# Overlap charge transfer and the Cauchy discrepancy of the rocksalt lattice

## Model and conventions

A rocksalt crystal is treated as a static, infinite lattice of unpolarisable point ions. Its sites are $\mathbf R=r_0(n_1,n_2,n_3)$ with integer $n_\mu$, where the nearest-neighbour distance $r_0$ is half the cubic lattice constant. A site has the sign $s=(-1)^{n_1+n_2+n_3}$, positive for cations and negative for anions. An ion pair occupies the volume $v=2r_0^3$, and $U$ denotes the energy per ion pair. The Coulomb coupling is $\kappa=e^2/(4\pi\varepsilon_0)$ in SI units and $\kappa=e^2$ in Gaussian units.

Three premises define the interactions.

1. Without overlap the ions carry the charges $\pm Ze$, with $Z>0$. A nearest-neighbour bond of length $r$ adds the charge $+ef(r)$ to its cation and $-ef(r)$ to its anion. A negative $f$ therefore lowers the magnitude of both charges.
2. The resulting charges interact by Coulomb's law, and this energy is kept to first order in $f$. Problem 6 restores the second-order term.
3. Each nearest-neighbour bond has in addition a central pair energy $\phi(r)$.

The functions $f$ and $\phi$ are smooth, and a prime on a function denotes the derivative with respect to its argument. Strains are small enough for every ion to keep its six neighbours. Coulomb sums are taken over neutral cubic blocks of eight ions, and a prime on a sum excludes the origin. We abbreviate

$$f_0=f(r_0),\qquad g=r_0f'(r_0).$$

## Problem 1. The three-body term

(a) Write the Coulomb energy of an arbitrary arrangement of the ions to first order in $f$, and identify the part that depends on the positions of three ions.

(b) Evaluate the energy per ion pair for a cubic lattice with nearest-neighbour distance $r$.

### Solution

(a) Let $N(i)$ be the set of the six neighbours of ion $i$. By premise 1 its charge is

$$q_i=s_ie\,(Z+\delta_i),\qquad \delta_i=\sum_{k\in N(i)}f(r_{ik}).$$

Each bond gives opposite charges to its two ends, so the total charge is conserved in every arrangement. The Coulomb energy of the crystal is

$$E_C=\frac{\kappa}{2}\sum_i\sum_{j\ne i}\frac{s_is_j\,(Z+\delta_i)(Z+\delta_j)}{r_{ij}}.$$

The product of the brackets is $Z^2+Z(\delta_i+\delta_j)+\delta_i\delta_j$. Premise 2 drops the last term. The two linear terms give equal sums, as is seen by exchanging the labels $i$ and $j$, and this cancels the factor $1/2$:

$$E_C=\frac{\kappa Z^2}{2}\sum_i\sum_{j\ne i}\frac{s_is_j}{r_{ij}}+\kappa Z\sum_i\sum_{k\in N(i)}\sum_{j\ne i}\frac{s_is_j\,f(r_{ik})}{r_{ij}}.\tag{1}$$

The second part is the Lundqvist term. A summand with $j\ne k$ depends on three positions: the charge placed on ion $i$ by its bond to ion $k$ interacts with ion $j$.

(b) Define the Madelung sum

$$S=-\sum_{j\ne i}\frac{s_is_j}{r_{ij}}.$$

A translation by a nearest-neighbour vector reverses all signs and leaves the products $s_is_j$ unchanged, so $S$ is the same for cations and anions. In the cubic lattice $S=M/r$, which defines the Madelung constant $M$.

An ion pair contains two values of $i$. The first part of (1) therefore gives $-\kappa Z^2S$ per pair. In the second part each ion has $\delta_i=6f(r)$, which gives $-2\kappa Z\cdot6f\,S$. Together,

$$\boxed{U_C(r)=-\frac{\kappa M\,Z\,[Z+12f(r)]}{r}.}\tag{2}$$

This is the expansion of $-\kappa M(Z+6f)^2/r$ to first order in $f$.

## Problem 2. The strained crystal

A homogeneous deformation takes $\mathbf R$ to $J\mathbf R$. Its Lagrangian strain is $\eta=\tfrac12(J^{\mathsf T}J-1)$, with the Voigt components $\eta_1=\eta_{xx}$, $\eta_2=\eta_{yy}$, $\eta_3=\eta_{zz}$, $\eta_4=2\eta_{yz}$, $\eta_5=2\eta_{zx}$ and $\eta_6=2\eta_{xy}$.

(a) Express the interionic distances through the strain.

(b) Find $U(\eta)$.

(c) Express $C_{12}$ and $C_{44}$ at zero pressure as derivatives of $U$.

### Solution

(a) The squared length of a deformed lattice vector is $\mathbf R^{\mathsf T}J^{\mathsf T}J\mathbf R$, that is,

$$r^2=R^2+2\left(\eta_1R_x^2+\eta_2R_y^2+\eta_3R_z^2+\eta_4R_yR_z+\eta_5R_zR_x+\eta_6R_xR_y\right).\tag{3}$$

It is linear in the strain. The nearest-neighbour vectors lie along the cube axes, so the six bonds of an ion form three pairs with the lengths

$$r_\mu=r_0\sqrt{1+2\eta_\mu},\qquad \mu=1,2,3.\tag{4}$$

Each length depends on a single diagonal component and is independent of $\eta_4$, $\eta_5$ and $\eta_6$.

(b) Every site remains a centre of inversion under a homogeneous deformation. The force on an ion must then equal its own negative, so it vanishes, and the positions $J\mathbf R$ are in equilibrium without a relative shift of the sublattices.

All ions have the same $\delta_i=2\sum_\mu f(r_\mu)$ and the same Madelung sum $S(\eta)$. The counting of Problem 1(b) applies with this $\delta_i$ in place of $6f$. There are six bonds per ion pair, two along each axis, so

$$U(\eta)=-\kappa F(\eta)\,S(\eta)+2\sum_{\mu=1}^3\phi(r_\mu),\qquad F(\eta)=Z\Big[Z+4\sum_{\mu=1}^3f(r_\mu)\Big].\tag{5}$$

At zero strain $F$ has the value $F_0=Z(Z+12f_0)$.

(c) From here on, $\partial_\alpha$ denotes $\partial/\partial\eta_\alpha$, and all strain derivatives are evaluated at $\eta=0$. The energy density has the expansion

$$\frac{U(\eta)-U(0)}{v}=\sum_\alpha\sigma_\alpha\eta_\alpha+\frac12\sum_{\alpha,\beta}C_{\alpha\beta}\,\eta_\alpha\eta_\beta+\dots$$

Cubic symmetry gives $\sigma_1=\sigma_2=\sigma_3=-P$, where $P$ is the pressure. It also gives $\sigma_4=\sigma_5=\sigma_6=0$ and $C_{44}=C_{66}$.

For a symmetric small strain $\epsilon$, with $J=1+\epsilon$, the Lagrangian strain is $\eta=\epsilon+\epsilon^2/2$. At $P=0$ the linear term of the expansion is absent, and replacing $\eta$ by $\epsilon$ leaves the energy unchanged through second order. The $C_{\alpha\beta}$ are then the elastic constants of Hooke's law:

$$C_{12}=\frac{\partial_1\partial_2U}{v},\qquad C_{44}=\frac{\partial_6^2U}{v}.\tag{6}$$

## Problem 3. The Cauchy relation for pair forces

Show that central pair energies of any range contribute equally to $C_{12}$ and $C_{44}$, provided that their lattice sums can be differentiated term by term. Find the contribution of a nearest-neighbour bond.

### Solution

Write the energy of one pair as a function $\psi(u)$ of the squared distance $u=r^2$. By (3),

$$\partial_1u=2R_x^2,\qquad \partial_2u=2R_y^2,\qquad \partial_6u=2R_xR_y,$$

and the second strain derivatives of $u$ vanish. The chain rule gives

$$\partial_1\partial_2\psi=4R_x^2R_y^2\,\psi''(R^2)=\partial_6^2\psi.\tag{7}$$

The equality holds for each pair and hence for the sum over pairs. By (6), a rocksalt crystal bound by central pair forces obeys the Cauchy relation $C_{12}=C_{44}$ at zero pressure. The departure from it,

$$\Delta=C_{12}-C_{44},$$

is called the Cauchy discrepancy.

A nearest-neighbour vector lies along an axis and has $R_xR_y=0$. Any function of the length of one such bond therefore contributes zero to both derivatives in (6). This applies to the terms $\phi(r_\mu)$ and $f(r_\mu)$ in (5):

$$\partial_1\partial_2\,\phi(r_\mu)=\partial_6^2\,\phi(r_\mu)=0,\qquad \partial_1\partial_2F=\partial_6^2F=0.\tag{8}$$

## Problem 4. The Madelung sum under strain

(a) Show that $S(\eta)$ can be differentiated term by term.

(b) Find $\partial_1S$, $\partial_1\partial_2S$ and $\partial_6^2S$.

(c) Reduce the lattice sums that appear to single integrals and evaluate them.

### Solution

(a) A block consists of the eight sites with $n_\mu=2m_\mu$ or $2m_\mu+1$, for given integers $m_\mu$. Up to a sign, its contribution is a third difference of the summand, with one difference taken along each axis.

The summand $1/r$ and its strain derivatives are homogeneous functions of $\mathbf R$ of degree $-1$. A block at a large distance $R$ thus contributes a term of order $R^{-4}$, whereas the number of blocks in a shell grows as $R^2\,dR$. The sums over blocks converge absolutely, and uniformly for small strains, which permits differentiation term by term.

(b) A uniform dilation $\eta_1=\eta_2=\eta_3=\xi$ multiplies all distances by $\sqrt{1+2\xi}$, so that

$$S=\frac{M}{r_0\sqrt{1+2\xi}},\qquad \frac{dS}{d\xi}\bigg|_{\xi=0}=-\frac{M}{r_0}.$$

This derivative is $\partial_1S+\partial_2S+\partial_3S$, and the three terms are equal by cubic symmetry. Hence

$$\partial_1S=\partial_2S=\partial_3S=-\frac{M}{3r_0}.\tag{9}$$

For the second derivatives apply (7) to $\psi=u^{-1/2}$, for which $\psi''=\tfrac34u^{-5/2}$. With the minus sign in the definition of $S$,

$$\partial_1\partial_2S=\partial_6^2S=-\frac{L}{r_0},\qquad L=3\sum_{\mathbf n}{}'\,(-1)^{n_1+n_2+n_3}\frac{n_1^2n_2^2}{|\mathbf n|^5}.\tag{10}$$

(c) Use the Gaussian integral

$$\frac{r_0}{r}=\frac{2}{\sqrt\pi}\int_0^\infty e^{-t^2r^2/r_0^2}\,dt.$$

Without shear, (3) gives $r^2/r_0^2=\sum_\mu(1+2\eta_\mu)n_\mu^2$. The signed sum of the Gaussians then factorises into three sums of the form

$$\theta(x)=\sum_{n=-\infty}^{\infty}(-1)^ne^{-n^2x}.$$

The origin contributes 1 to the product and has to be removed, so

$$r_0S=\frac{2}{\sqrt\pi}\int_0^\infty\Big[1-\prod_{\mu=1}^3\theta\big((1+2\eta_\mu)t^2\big)\Big]dt.$$

Setting $\eta=0$ gives $M$. Each derivative with respect to a diagonal strain replaces one factor $\theta$ by $2t^2\theta'$, which gives $L$ through (10):

$$M=\frac{2}{\sqrt\pi}\int_0^\infty\big[1-\theta(t^2)^3\big]dt,\qquad L=\frac{8}{\sqrt\pi}\int_0^\infty t^4\,\theta'(t^2)^2\,\theta(t^2)\,dt.$$

Numerical integration, with $\theta(t^2)$ set to zero for $t$ below 0.3, yields $M$ = 1.74756 and $L$ = 0.6955.

## Problem 5. The Cauchy discrepancy

(a) Find the condition for zero pressure.

(b) Calculate $C_{44}$, $C_{12}$ and $\Delta$.

(c) Isolate the part of the energy that produces $\Delta$, and determine the sign of $\Delta$.

### Solution

(a) Equation (4) gives $\partial_1r_1=r_0$. From (5), therefore,

$$\partial_1F=\partial_2F=\partial_3F=4Zg,\qquad \partial_6F=0.\tag{11}$$

With (9), the first derivative of the energy is

$$\partial_1U=-\kappa\left[4Zg\,\frac{M}{r_0}-F_0\,\frac{M}{3r_0}\right]+2r_0\phi'(r_0).$$

The pressure vanishes when this is zero, that is, when

$$\phi'(r_0)=\frac{\kappa M}{6r_0^2}\,\big(12Zg-F_0\big).\tag{12}$$

We take $\phi$ to satisfy (12), so that (6) applies.

(b) By (8) the pair energy $\phi$ drops out of both second derivatives. For the shear, $F$ is independent of $\eta_6$, and (10) gives

$$\partial_6^2U=-\kappa F_0\,\partial_6^2S=\frac{\kappa LF_0}{r_0}.$$

For the mixed derivative the product rule gives four terms:

$$\partial_1\partial_2U=-\kappa\big[F_0\,\partial_1\partial_2S+\partial_1F\,\partial_2S+\partial_2F\,\partial_1S+S\,\partial_1\partial_2F\big].$$

The last vanishes by (8). By (9) and (11), each of the two middle terms in the bracket equals $-4MZg/(3r_0)$. Thus

$$\partial_1\partial_2U=\frac{\kappa}{r_0}\left[LF_0+\frac{8M}{3}Zg\right].$$

Division by $v=2r_0^3$ gives

$$C_{44}=\frac{L}{2}\,Z(Z+12f_0)\,\frac{\kappa}{r_0^4},\qquad C_{12}=C_{44}+\frac{4M}{3}\,Zg\,\frac{\kappa}{r_0^4}.\tag{13}$$

The Cauchy discrepancy is

$$\boxed{C_{12}-C_{44}=\frac{4M}{3}\,Z\,r_0f'(r_0)\,\frac{\kappa}{r_0^4}.}\tag{14}$$

The coefficient is $4M/3$ = 2.330. In Gaussian units the result is $16M/3$ = 9.32 times $Z\,r_0f'(r_0)\,e^2/(4r_0^4)$.

Equation (14) holds for a static rocksalt lattice at zero pressure, with charge transfer along nearest-neighbour bonds and a Coulomb energy of first order in $f$. Central pair forces of longer range would change (12) and add equal amounts to the two constants in (13), by Problem 3. They would leave (14) unchanged.

(c) Write $F=F_0+\delta F$ and $S=S_0+\delta S$, with $S_0=M/r_0$. The Coulomb energy in (5) splits into three parts:

$$-\kappa FS=-\kappa F_0S-\kappa S_0\,\delta F-\kappa\,\delta F\,\delta S.$$

The first is a pair energy of fixed charges whose square is $F_0e^2$. The second is a sum of functions of single bond lengths and so is also a pair energy. Both obey the Cauchy relation. To second order in the strain, the third is

$$-\kappa\,\delta F\,\delta S=\frac{4M}{3}\,\frac{\kappa Zg}{r_0}\,(\eta_1+\eta_2+\eta_3)^2.$$

It couples the change of the ionic charge to the change of the Madelung potential. Its second derivatives add the amount (14) to both $C_{11}$ and $C_{12}$ and nothing to $C_{44}$.

The discrepancy has the sign of $f'(r_0)$. Suppose that the magnitude of $f$ falls as the bond lengthens. Then a transfer that lowers the ionic charges ($f<0$, $f'>0$) gives $C_{12}>C_{44}$, and one that raises them gives $C_{12}<C_{44}$. A constant $f$ of any size gives $\Delta=0$.

## Problem 6. The compression curve and the second-order term

(a) Show that the energy of the cubic lattice as a function of its spacing does not determine $\Delta$.

(b) Repeat the calculation of $\Delta$ with the term $\delta_i\delta_j$ of Problem 1 retained.

### Solution

(a) By (2), the energy under uniform compression is $U(r)=U_C(r)+6\phi(r)$. Consider a second crystal with fixed charges $\pm Ze$ and the nearest-neighbour pair energy

$$\tilde\phi(r)=\phi(r)-\frac{2\kappa MZf(r)}{r}.$$

Its energy $-\kappa MZ^2/r+6\tilde\phi(r)$ equals $U(r)$ at every $r$. The two crystals therefore have the same equilibrium spacing, binding energy and bulk modulus. The second has $\Delta=0$ by Problem 3, while the first has the value (14). The compression curve thus leaves $\Delta$ undetermined.

(b) With the full product of the charges, $F$ in (5) is replaced by $Q^2$, where

$$Q=Z+2\sum_\mu f(r_\mu),\qquad Q_0=Z+6f_0.$$

The derivatives that are needed are

$$\partial_1Q^2=\partial_2Q^2=4Q_0g,\qquad \partial_1\partial_2Q^2=8g^2,$$

and $Q$ is independent of $\eta_6$. The fourth term of the product rule in Problem 5(b) now survives:

$$\partial_1\partial_2U=\frac{\kappa}{r_0}\left[LQ_0^2+\frac{8M}{3}Q_0g-8Mg^2\right],\qquad \partial_6^2U=\frac{\kappa LQ_0^2}{r_0}.$$

With $\phi'(r_0)$ readjusted to keep the pressure zero, the discrepancy becomes

$$\Delta_2=\frac{4M}{3}\,g\,(Z+6f_0-3g)\,\frac{\kappa}{r_0^4}.$$

For $g\ne0$ its relative difference from (14) is

$$\frac{\Delta_2-\Delta}{\Delta}=\frac{6f_0-3g}{Z}.\tag{15}$$

The first-order result is therefore close to that of the full product when $|6f_0-3g|\ll Z$.

## Problem 7. Sodium chloride

Compiled values for NaCl at 300 K are the lattice constant 5.64 Å (Wikipedia) and the elastic constants $C_{12}$ = 13.11 GPa and $C_{44}$ = 12.66 GPa (Wang et al. 2016). Identify them with the corresponding quantities of the static model at zero pressure, and take the assumed charge number $Z$ = 1.

(a) Find the slope of the transfer function that reproduces the discrepancy.

(b) Take $f(r)=f_0\,e^{-(r-r_0)/\rho}$ with an assumed decay length $\rho$ = 0.3 Å. Find $f_0$, the ionic charge, the change of the Coulomb energy and $\phi'(r_0)$.

(c) Calculate $C_{44}$ from (13) and evaluate the correction (15).

(d) Find how the slope responds to a change of 1 % in $C_{12}$ at fixed $C_{44}$.

### Solution

(a) The nearest-neighbour distance is $r_0$ = 2.82 Å, which gives $\kappa/r_0^4$ = 36.48 GPa. The factor multiplying $Zg$ in (14) is then $4M\kappa/(3r_0^4)$ = 85.0 GPa.

The compiled constants give $\Delta$ = 0.45 GPa, which is 3.6 % of $C_{44}$. Solving (14) for the slope,

$$g=\frac{3r_0^4\,(C_{12}-C_{44})}{4M\kappa Z},$$

we obtain the model values $g$ = 0.0053 and $f'(r_0)$ = 0.0019 Å$^{-1}$. The slope is positive because $C_{12}$ exceeds $C_{44}$. This step uses no particular form of $f$ and does not fix $f_0$.

(b) For the exponential form $f'(r_0)=-f_0/\rho$, so

$$f_0=-\frac{\rho}{r_0}\,g.$$

The transfer per bond is $f_0$ = −5.6 × 10⁻⁴. It is negative, so overlap lowers the ionic charges of the model, to the magnitude $Z+6f_0$ = 0.9966 in units of $e$.

By (2), the Coulomb energy per pair without transfer is $-\kappa MZ^2/r_0$ = −8.92 eV. The Lundqvist term adds $-12\kappa MZf_0/r_0$ = 0.060 eV. Equation (12) requires $\phi'(r_0)$ = −0.49 eV/Å, and the negative sign means that the pair force is repulsive. These numbers rest on the assumed $Z$ and $\rho$ and belong to the model.

(c) The transfer changes the charge factor to $F_0$ = 0.9932. Equation (13) then gives $C_{44}$ = 12.60 GPa, against the compiled 12.66 GPa. With $f=0$ it gives the common value $C_{12}=C_{44}$ = 12.69 GPa. Both calculated values of $C_{44}$ lie within 1 % of the compiled one, and the model with fixed charges has no discrepancy.

With the values of $g$ and $f_0$ found above, the second-order term (15) changes the discrepancy by −1.9 %.

(d) At fixed $r_0$, $Z$ and $C_{44}$, the slope is proportional to $C_{12}-C_{44}$, so

$$\frac{\delta g}{g}=\frac{C_{12}}{C_{12}-C_{44}}\;\frac{\delta C_{12}}{C_{12}}.$$

For NaCl the amplification factor is 29. A change of 1 % in $C_{12}$ therefore changes $g$ by 29 %, more than ten times the magnitude of the relative correction in (c). Within the model, the near-zero discrepancy of NaCl corresponds to the small slope $r_0f'(r_0)$ = 0.0053, and a decrease of $C_{12}$ by 3.4 % would bring that slope to zero.

The discrepancy $\Delta_2$ of the full product touches the straight line (14) at $g=0$ and bends below it for either sign of the slope. Both are plotted against $g$ for $r_0$ = 2.82 Å and $Z$ = 1, with $f_0=-\rho g/r_0$ and $\rho$ = 0.3 Å. The compiled NaCl value of 0.45 GPa is reached where the two nearly coincide, and their difference grows to one tenth of $\Delta$ only at $|g|$ = 0.027.

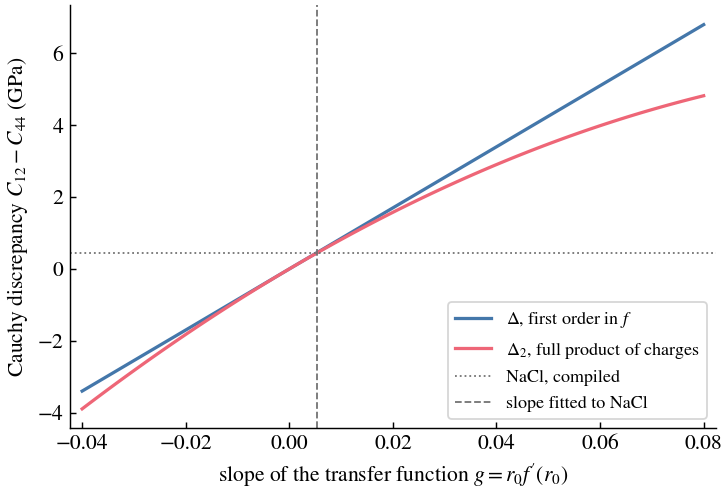

